# Saturable interface trapping and equilibrium dose loss

Dear colleague,

The phosphorus missing from the interior of your silicon-on-insulator film after an equilibrating anneal can be calculated from the total dose and three further quantities. Let $Q$ be the total dose, $S$ the density of trap sites at the active interface, $K$ the dissolved concentration at which half of these sites are filled, and $d$ the effective depth of the silicon. The trapped dose $G$ is then the smaller root of

$$G^2-(Q+S+Kd)\,G+QS=0 .$$

Here $Q$, $S$ and $G$ are numbers per unit area, while $K$ is a number per unit volume. I derive the equation from the premises below, show why the smaller root applies, and then work out your film.

## Premises

1. **Closed system.** The film and its one active interface exchange phosphorus with each other and with nothing else. The interface is at rest, and the opposite face neither traps phosphorus nor lets it through.
2. **Equilibrium.** The anneal at temperature $T$ lasts until the free energy is at its minimum for the given $Q$.
3. **Dilute interior.** Let $z$ run from $0$ at the active interface to the film thickness $L$. Dissolved phosphorus of concentration $C(z)$ has the chemical potential
$$\mu_b(z)=g_b+u(z)+k_BT\ln\frac{C(z)}{C_0},\qquad u(0)=0 .$$
The reference concentration $C_0$ is arbitrary, and its choice fixes the constant $g_b$. Phosphorus is counted together with its donor electron, so the electron's chemical potential is part of $g_b+u(z)$. Both $g_b$ and $u(z)$ are taken to be independent of the dose.
4. **Saturable sites.** Each trap site is empty or holds one phosphorus atom. All sites have the same standard free energy $g_t$ per trapped atom, whatever their neighbours hold and whatever the dose. The sites take up no part of the thickness $L$.

## Step 1: the chemical potential of trapped phosphorus

Take an interface area $A$ with $M=SA$ sites, of which $n=GA$ are filled. The number of arrangements is

$$W=\frac{M!}{n!\,(M-n)!}.$$

For a large area, Stirling's formula $\ln n!=n\ln n-n+O(\ln n)$ applies to all three factorials. The linear terms cancel, because $-M+n+(M-n)=0$. After division by $A$ the logarithmic remainders vanish as $A\to\infty$, and the entropy per area is

$$s_t=-k_B\left[G\ln\frac{G}{S}+(S-G)\ln\frac{S-G}{S}\right].$$

The free energy of the trapped atoms per area is therefore $f_t=g_tG-Ts_t$. In its derivative, the first term in the bracket gives $\ln(G/S)+1$ and the second gives $-\ln[(S-G)/S]-1$. The constants cancel, so that

$$\mu_t=\frac{df_t}{dG}=g_t+k_BT\ln\frac{G}{S-G}.$$

The denominator $S-G$ carries the saturation: each filled site is one site fewer for the next atom.

## Step 2: equilibrium between interior and interface

Integrating $\mu_b$ over concentration gives the free energy density of the interior. The total free energy per area is

$$F=\int_0^L\left\{[g_b+u(z)]\,C(z)+k_BT\,C(z)\left[\ln\frac{C(z)}{C_0}-1\right]\right\}dz+f_t(G),$$

and the dose constraint is

$$\int_0^L C(z)\,dz+G=Q .$$

With a Lagrange multiplier $\mu$ for this constraint, $F$ is stationary when

$$\mu_b(z)=\mu\ \text{ at every depth},\qquad \mu_t=\mu .$$

The first condition compares depth $z$ with the plane $z=0$. Write $C$ without an argument for the concentration $C(0)$ next to the interface. Then

$$C(z)=C\,e^{-u(z)/k_BT}.$$

The second condition, taken with $\mu=\mu_b(0)$, reads

$$g_b+k_BT\ln\frac{C}{C_0}=g_t+k_BT\ln\frac{G}{S-G}.$$

Exponentiating gives

$$\frac{G}{S-G}=\frac{C}{K},\qquad K=C_0\,e^{(g_t-g_b)/k_BT}.$$

Multiply out to get $GK=SC-GC$, and solve for $G$:

$$G=\frac{S\,C}{K+C}.$$

At $C=K$ this equals $S/2$, which is the stated meaning of $K$. A lower $g_t$, that is, stronger binding at the interface, makes $K$ smaller.

This stationary state is the minimum. The second derivative of the interior free energy density with respect to $C(z)$ is $k_BT/C(z)>0$, and that of $f_t$ is

$$k_BT\left(\frac1G+\frac1{S-G}\right)>0 .$$

So $F$ is strictly convex. The constraint is linear, and a strictly convex function under a linear constraint has at most one stationary state, which is its global minimum.

## Step 3: the dose balance

The interior dose follows from the profile of Step 2:

$$\int_0^L C(z)\,dz=C\,d,\qquad d=\int_0^L e^{-u(z)/k_BT}\,dz .$$

This defines the effective depth. If the standard chemical potential is the same at all depths, $u=0$, then the concentration is uniform and $d=L$. The constraint becomes

$$Q=G+C\,d=\frac{SC}{K+C}+C\,d .$$

The right-hand side increases strictly with $C$, from $0$ at $C=0$ without bound. Each $Q>0$ therefore belongs to one value of $C>0$, and an equilibrium state exists for each dose.

To eliminate $C$, insert $C=(Q-G)/d$ into $G(K+C)=SC$ and multiply by $d$:

$$G\,(Kd+Q-G)=S\,(Q-G).$$

Expand both sides,

$$GKd+GQ-G^2=SQ-SG,$$

and collect everything on one side:

$$G^2-(Q+S+Kd)\,G+QS=0 .$$

## Step 4: which root

Call the left-hand side $P(G)$ and set $B=Q+S+Kd$. The physical solution has $C>0$, so it obeys $0<G<Q$ from the balance and $0<G<S$ from the isotherm. Evaluate $P$ at the ends of these intervals:

$$P(0)=QS>0,\qquad P(Q)=-KdQ<0,\qquad P(S)=-KdS<0 .$$

$P$ is an upward parabola. It changes sign between $0$ and the smaller of $Q$ and $S$, and it is still negative at the larger of the two. One root therefore lies below both $Q$ and $S$, and the other lies above both. The second root would trap more phosphorus than you supplied, on more sites than exist. The physical root is the smaller one,

$$G=\frac{B-\sqrt{B^2-4QS}}{2}=\frac{2QS}{B+\sqrt{B^2-4QS}} .$$

The second form follows on multiplying numerator and denominator by $B+\sqrt{B^2-4QS}$. It contains no difference of nearly equal numbers when $QS$ is small against $B^2$, so it is the better one for a spreadsheet. The square root is real, since

$$B^2-4QS=(S+Kd-Q)^2+4QKd>0 .$$

## Step 5: the two limits, with bounds

Divide the isotherm by the balance to get the lost fraction:

$$\frac GQ=\frac{S}{S+Kd+Cd}.$$

Since $C$ rises with $Q$, the lost fraction falls as the dose rises. Its upper limit is approached at low dose, where $C\to0$:

$$G\to\frac{QS}{S+Kd}\qquad(Q\to0).$$

Call this low-dose expression $G_0$. The ratio of the true trapped dose to it is $G/G_0=(S+Kd)/(S+Kd+Cd)$. With $Cd<Q$ this gives

$$0<1-\frac{G}{G_0}<\frac{Q}{S+Kd+Q}.$$

The linear formula is thus accurate when $Q$ is small against $S+Kd$.

At high dose, use the share of empty sites, $1-G/S=K/(K+C)$. For $Q>S$ we have $C=(Q-G)/d>(Q-S)/d$, and hence

$$0<1-\frac GS<\frac{Kd}{Kd+Q-S}.$$

The bound tends to zero as $Q\to\infty$, so $G\to S$: the interface is full, and the loss is a fixed number of atoms per area.

There is also a limit of strong binding. For $Kd\to0$ at fixed $Q$ and $S$, the square root tends to $|Q-S|$, and $G$ tends to the smaller of $Q$ and $S$. The interface then takes everything until its sites run out.

## Step 6: three relations for planning your anneals

**Dose for a wanted concentration.** No root is needed in this direction. To reach a dissolved concentration $C$ next to the interface, supply

$$Q=Cd+\frac{SC}{K+C}.$$

**Fate of a small added dose.** Differentiating this relation gives $dQ/dC=d+SK/(K+C)^2$. The share of a small added dose that stays dissolved is

$$\frac{d(Cd)}{dQ}=\frac{d\,(K+C)^2}{d\,(K+C)^2+SK}.$$

It rises from $Kd/(S+Kd)$ at low dose towards one at high dose. This marginal share differs from the average share $Cd/Q$, because the added atoms meet an interface that is already partly filled.

**Finding $S$ and $K$.** The isotherm can be written as a straight line in $C$:

$$\frac CG=\frac KS+\frac CS .$$

Suppose you equilibrate two films at the same temperature with different doses, and determine $C$ and $G$ for each. The two pairs $(C_1,G_1)$ and $(C_2,G_2)$ then give

$$S=\frac{C_2-C_1}{C_2/G_2-C_1/G_1},\qquad K=\frac{S\,C_1}{G_1}-C_1 .$$

Under the premises, a third dose must fall on the same line. A departure beyond the measuring error means that at least one premise fails, for instance that $g_b$ changes with the dose through the electron's chemical potential.

## Your film in numbers

Take the silicon film of 20 nm with one active interface and a total phosphorus dose of 3 × 10¹³ cm$^{-2}$. I assume a flat standard chemical potential, so $d$ is the film thickness. For the interface I assume $S$ = 2 × 10¹³ cm$^{-2}$ and, at the anneal temperature, $K$ = 2 × 10¹⁸ cm$^{-3}$. The results below are those of this model film; your own $S$ and $K$ would come from the straight line of Step 6.

The product $Kd$ is 4.00 × 10¹² cm$^{-2}$, and the coefficient $B=Q+S+Kd$ is 5.40 × 10¹³ cm$^{-2}$. The square root $\sqrt{B^2-4QS}$ is 2.27 × 10¹³ cm$^{-2}$. The smaller root and the quantities that follow from it are:

| Quantity | Value |
|---|---|
| Trapped dose $G$ | 1.56 × 10¹³ cm$^{-2}$ |
| Lost fraction $G/Q$ | 52.1 percent |
| Filled share of the sites $G/S$ | 78.2 percent |
| Dissolved dose $Q-G$ | 1.44 × 10¹³ cm$^{-2}$ |
| Dissolved concentration $C=(Q-G)/d$ | 7.18 × 10¹⁸ cm$^{-3}$ |
| Concentration without trapping $Q/d$ | 1.50 × 10¹⁹ cm$^{-3}$ |

More than half of the phosphorus sits at the interface. The low-dose formula would give a trapped dose of 2.50 × 10¹³ cm$^{-2}$, which exceeds the number of sites, so it cannot be used here. Setting $G=S$ would also overstate the loss, since 21.8 percent of the sites are empty.

The trapped dose first follows the low-dose formula, then bends away from it and slowly approaches the site density $S$; at the dose of your film it lies clearly below both. The figure shows $G$ against the total dose $Q$, with $d$ = 20 nm, $S$ = 2 × 10¹³ cm$^{-2}$ and $K$ = 2 × 10¹⁸ cm$^{-3}$ held fixed.

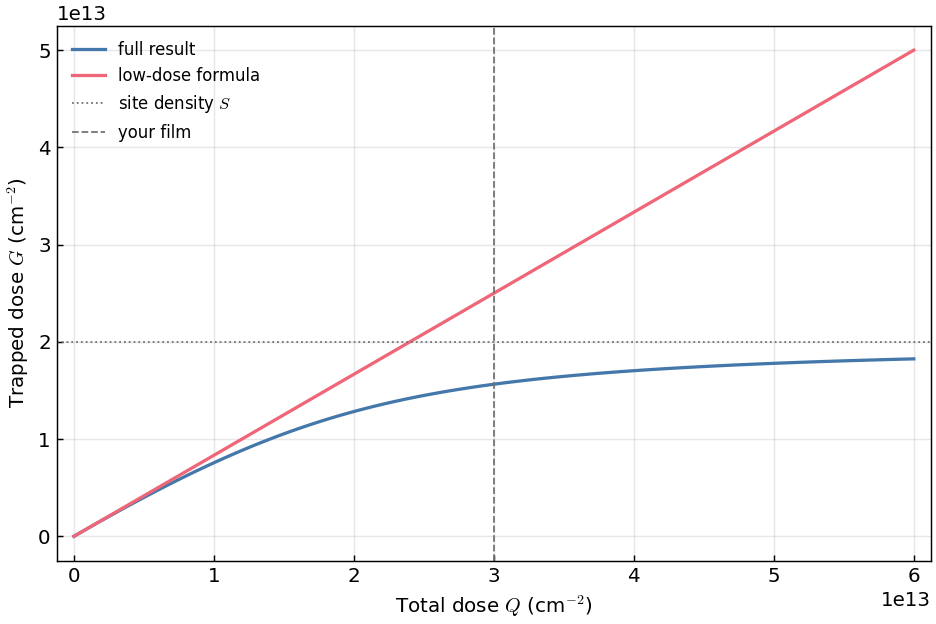

Of a small further dose, 80.8 percent would stay dissolved. To bring the interior up to the concentration $Q/d$ that you would have had without trapping, the total dose must be raised to 4.76 × 10¹³ cm$^{-2}$. The increase is larger than the dose trapped at present, because the interface fills further as the interior concentration rises.